# Temperature and energy spread from condensate fluctuations

## Model and data

Take $N$ = 1000 lithium-7 atoms of mass $m$ = 7.016 amu, modelled as noninteracting bosons in one internal state in an isotropic harmonic trap of angular frequency $\omega$. Energies are counted from the ground state in units of $\hbar\omega$, so level $n$ has energy $n$ and degeneracy $g_n=(n+1)(n+2)/2$. Write $t=k_BT/\hbar\omega$.

Each of $K$ = 2000 independent shots prepares the same, known $N$ and counts the ground-state atoms $N_0$ without detection noise. The following data are made for this exercise.

| Quantity | Value |
|---|---|
| Sample mean $\bar N_0$ | 454.3 |
| Sample variance $S$ of $N_0$ | 750 |
| Relative standard error of the count scale | 0.01 |
| Root-mean-square radius $r_0$ of the ground-state density | 4.65 × 10⁻⁶ m |
| Standard error $\sigma_r$ of $r_0$ | 5 × 10⁻⁸ m |

The task is to infer $\omega$, $T$ and the shot-to-shot spread of the total energy $E$, which vanishes in the microcanonical ensemble.

## Step 1: the condensate as a reservoir

> **Predict.** At fixed $N$, what couples the occupations of the excited states?

Ground-state atoms carry no energy, so the canonical weight $e^{-E/t}$ factorises over the excited states. The remaining coupling is the condition $N_{\rm ex}\le N$ on their total population. We drop it, taking as a premise that the condensate is not exhausted. This defines the reservoir, or Maxwell demon, ensemble.

Each excited state then has an independent geometric distribution with mean $f_n=1/(e^{n/t}-1)$ and variance $u_n=f_n(1+f_n)$. With sums over $n\ge1$,

$$M=\langle N_{\rm ex}\rangle=\sum g_nf_n,\qquad V=\operatorname{var}N_{\rm ex}=\sum g_nu_n,$$

$$C=\operatorname{cov}(N_{\rm ex},E)=\sum ng_nu_n,\qquad W=\operatorname{var}E=\sum n^2g_nu_n.$$

Since $N_0=N-N_{\rm ex}$, the canonical condensate variance is $V$.

## Step 2: restricting the energy

> **Predict.** Does fixing $E$ raise or lower the variance, and by how much?

States of equal energy have equal canonical weight, so conditioning on $E$ gives the microcanonical ensemble. As a second premise, take the joint distribution of $N_{\rm ex}$ and $E$ to be Gaussian. Completing the square in its exponent gives, at fixed $E$, the mean $M+(C/W)(E-\langle E\rangle)$ and the lowered variance

$$V_{\rm mc}=V-D,\qquad D=\frac{C^2}{W}.$$

Model the preparation as a mixture of microcanonical ensembles with Gaussian-distributed energies of variance $\eta W$. Its temperature is defined as that of the canonical ensemble with the same mean energy. The spread of the conditional mean adds $(C/W)^2\eta W=\eta D$ to the variance, so the model predicts

$$\bar N_0=N-M(t),\qquad S=V(t)-(1-\eta)D(t).\tag{1}$$

The canonical case is $\eta=1$ and the microcanonical case is $\eta=0$.

## Step 3: the large-trap limit

> **Predict.** For $t\gg1$, with which power of $t$ do $V$ and $D$ grow?

Replace $g_n$ by $n^2/2$ and the sums by integrals. Using

$$\int_0^\infty\frac{x^2\,dx}{e^x-1}=2\zeta(3),\qquad\int_0^\infty\frac{x^pe^x\,dx}{(e^x-1)^2}=p!\,\zeta(p)\quad(p=2,3,4),$$

we find

$$M=\zeta(3)t^3,\quad V=\zeta(2)t^3,\quad C=3\zeta(3)t^4,\quad W=12\zeta(4)t^5.$$

Thus $D=3\zeta(3)^2t^3/4\zeta(4)$ grows like $V$. Define $T_c$ by $\zeta(3)(k_BT_c/\hbar\omega)^3=N$, so that $M=N(T/T_c)^3$. Below $T_c$,

$$V=\frac{\zeta(2)}{\zeta(3)}N\left(\frac{T}{T_c}\right)^3,\qquad V_{\rm mc}=\left[\frac{\zeta(2)}{\zeta(3)}-\frac{3\zeta(3)}{4\zeta(4)}\right]N\left(\frac{T}{T_c}\right)^3.\tag{2}$$

The coefficients are 1.37 and 0.54. The data give $M$ = 545.7, for which Eq. (2) predicts a canonical variance of 747. Compared with $S$ = 750, this suggests a canonical preparation.

## Step 4: finite size

> **Predict.** For $n\ll t$, $u_n\approx t^2/n^2$. What does the omitted term $3n/2$ of $g_n$ contribute to $V$?

It contributes a harmonic sum cut off near $n=t$, hence $\tfrac32t^2\ln t$. To find the accompanying terms, insert $u_n=\sum_{k\ge1}ke^{-kn/t}$ and represent each exponential by its Mellin integral along a vertical line with $\operatorname{Re}s>3$:

$$V=\frac1{2\pi i}\int\Gamma(s)\,t^s\,\zeta(s-1)\left[\tfrac12\zeta(s-2)+\tfrac32\zeta(s-1)+\zeta(s)\right]ds.$$

The poles at $s=3$ and $s=1$ are simple, and that at $s=2$ is double. With Euler's constant $\gamma$, use $\zeta(1+\epsilon)=1/\epsilon+\gamma+\dots$, $\zeta(0)=-\tfrac12$ and $\Gamma'(2)=1-\gamma$. The three residues give

$$V\simeq\zeta(2)t^3+\left[\tfrac32\ln t+\tfrac32\gamma+\tfrac54+\zeta(2)\right]t^2-\frac t2.\tag{3}$$

At fixed $T/T_c$ the relative correction decays as $N^{-1/3}\ln N$. We therefore invert Eq. (1) with the level sums of Step 1.

## Step 5: the inversion

> **Predict.** Which datum fixes $t$, and is the solution unique?

The mean fixes $t$, because it does not involve $\eta$. With primes for $t$ derivatives, $f_n'=nu_n/t^2$ gives $M'=C/t^2>0$, so the root of $M(t)=N-\bar N_0$ is unique. We find it numerically. The variance then yields

$$\eta=1+\frac{S-V}{D}.$$

| Inferred quantity | Large-trap limit | Level sums |
|---|---|---|
| $t$ | 7.69 | 7.00 |
| Canonical variance $V$ | 747 | 888 |
| Microcanonical variance $V_{\rm mc}$ | 292 | 440 |
| $\eta$ | 1.01 | 0.69 |

At the level-sum value of $t$, Eq. (3) gives 888, of which the leading term supplies 564. The finite-size terms raise the canonical variance well above $S$.

The variance of $N_0$ predicted by Eq. (1) is plotted against $\eta$ for $N$ = 1000 and $\bar N_0$ = 454.3, with the level sums and in the large-trap limit, each at its own value of $t$. Both lines rise from $V_{\rm mc}$ at $\eta=0$ to $V$ at $\eta=1$ with nearly the same slope, but the level sums lie higher. They therefore reach the sample variance $S$ = 750 already at $\eta$ = 0.69, whereas the large-trap line reaches it at 1.01, close to the canonical value.

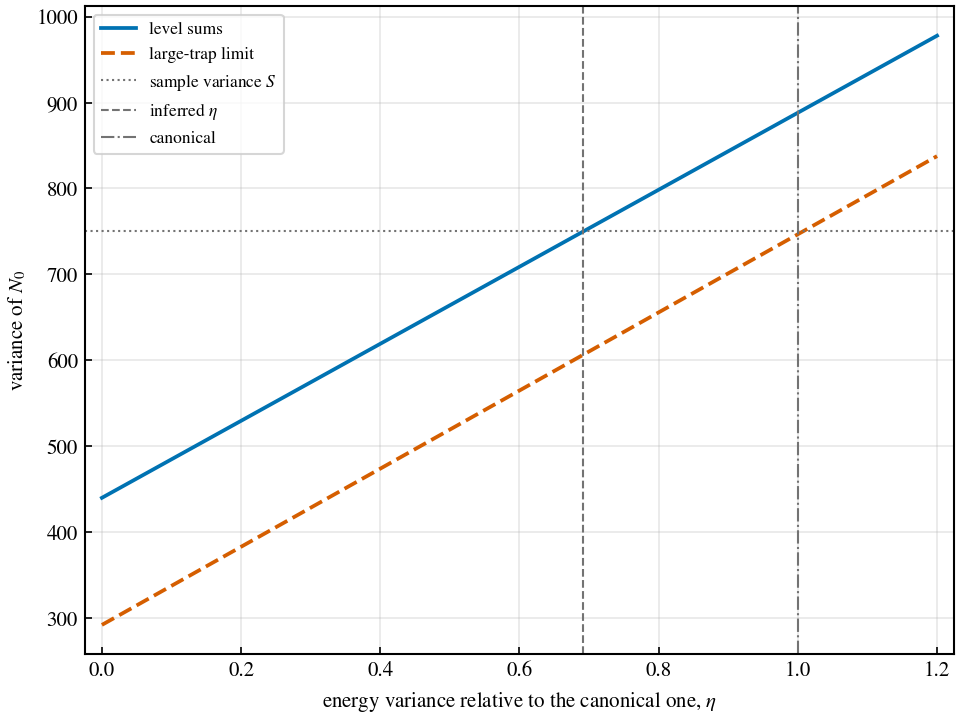

The oscillator ground state has $r_0^2=3\hbar/2m\omega$, so

$$\omega=\frac{3\hbar}{2mr_0^2},\qquad T=\frac{\hbar\omega t}{k_B}.$$

Hence $\omega/2\pi$ = 100 Hz, $T$ = 3.36 × 10⁻⁸ K and $T/T_c$ = 0.74.

The reservoir premise can now be checked. Markov's inequality applied to $e^{\lambda N_{\rm ex}}$ gives, for $0<\lambda<1/t$,

$$P(N_{\rm ex}>N)\le e^{-\lambda N}\prod_{n\ge1}\left(\frac{1-e^{-n/t}}{1-e^{\lambda-n/t}}\right)^{g_n}.$$

With $\lambda=1/2t$, the weight of the configurations wrongly admitted in Step 1 is bounded by 1.1 × 10⁻¹³.

## Step 6: how the errors carry through

> **Predict.** If every count is too high by the same factor, do the resulting errors in mean and variance cancel in $\eta$?

Linearising Eq. (1) gives

$$\delta t=-\frac{t^2}{C}\,\delta\bar N_0,\qquad\delta\eta=\frac{\delta S+B\,\delta\bar N_0}{D},\qquad B=\frac{t^2}{C}\left[V'-(1-\eta)D'\right].$$

Here $D'=2CC'/W-C^2W'/W^2$, and the sums are differentiated with $u_n'=(n/t^2)u_n\coth(n/2t)$. The result is $B$ = 1.36, with $D$ = 448.

A scale factor $1+c$ produces $\delta\bar N_0=c\bar N_0$ and $\delta S=2cS$ to first order. Since $B>0$, the two effects add: the variance looks larger, while the gas looks colder and its predicted variance smaller.

For Gaussian samples the mean and variance are independent, with sampling variances $S/K$ and $2S^2/(K-1)$. Taking the scale error $\sigma_c$ and the radius error as independent of these and of each other,

$$\sigma_\eta^2=\frac1{D^2}\left[\frac{2S^2}{K-1}+\frac{B^2S}{K}+(2S+B\bar N_0)^2\sigma_c^2\right],$$

$$\sigma_t=\frac{t^2}{C}\sqrt{\frac SK+\bar N_0^2\sigma_c^2},\qquad\frac{\sigma_\omega}{\omega}=\frac{2\sigma_r}{r_0},\qquad\frac{\sigma_T}{T}=\sqrt{\frac{\sigma_t^2}{t^2}+\frac{4\sigma_r^2}{r_0^2}}.$$

The three contributions to $\sigma_\eta$, to be added in quadrature, are 0.053, 0.0019 and 0.047. The last does not decrease with more shots.

| Parameter | Value | Standard error |
|---|---|---|
| $t$ | 7.00 | 0.02 |
| $\omega/2\pi$ in Hz | 100 | 2 |
| $T$ in K | 3.36 × 10⁻⁸ | 7 × 10⁻¹⁰ |
| $\eta$ | 0.69 | 0.07 |

The radius dominates the error of $T$ and does not enter $\eta$. Within the model, $\eta$ lies more than three standard errors from both 0 and 1. The large-trap analysis, whose result is within one standard error of 1, would have identified the wrong ensemble.

> **Predict.** Which conclusion survives if $N$ varies from shot to shot?

Let $N$ fluctuate about its stated value with variance $\sigma_N^2$, independently of $N_{\rm ex}$. Then $N_0=N-N_{\rm ex}$ keeps its mean and gains the variance $\sigma_N^2$, so the inversion overestimates $\eta$ by $\sigma_N^2/D$. A microcanonical preparation with $\sigma_N=\sqrt{S-V_{\rm mc}}$ = 18 atoms would reproduce the same data. The conclusion $\eta<1$ therefore survives, whereas $\eta>0$ rests on the premises of fixed $N$ and noise-free counting.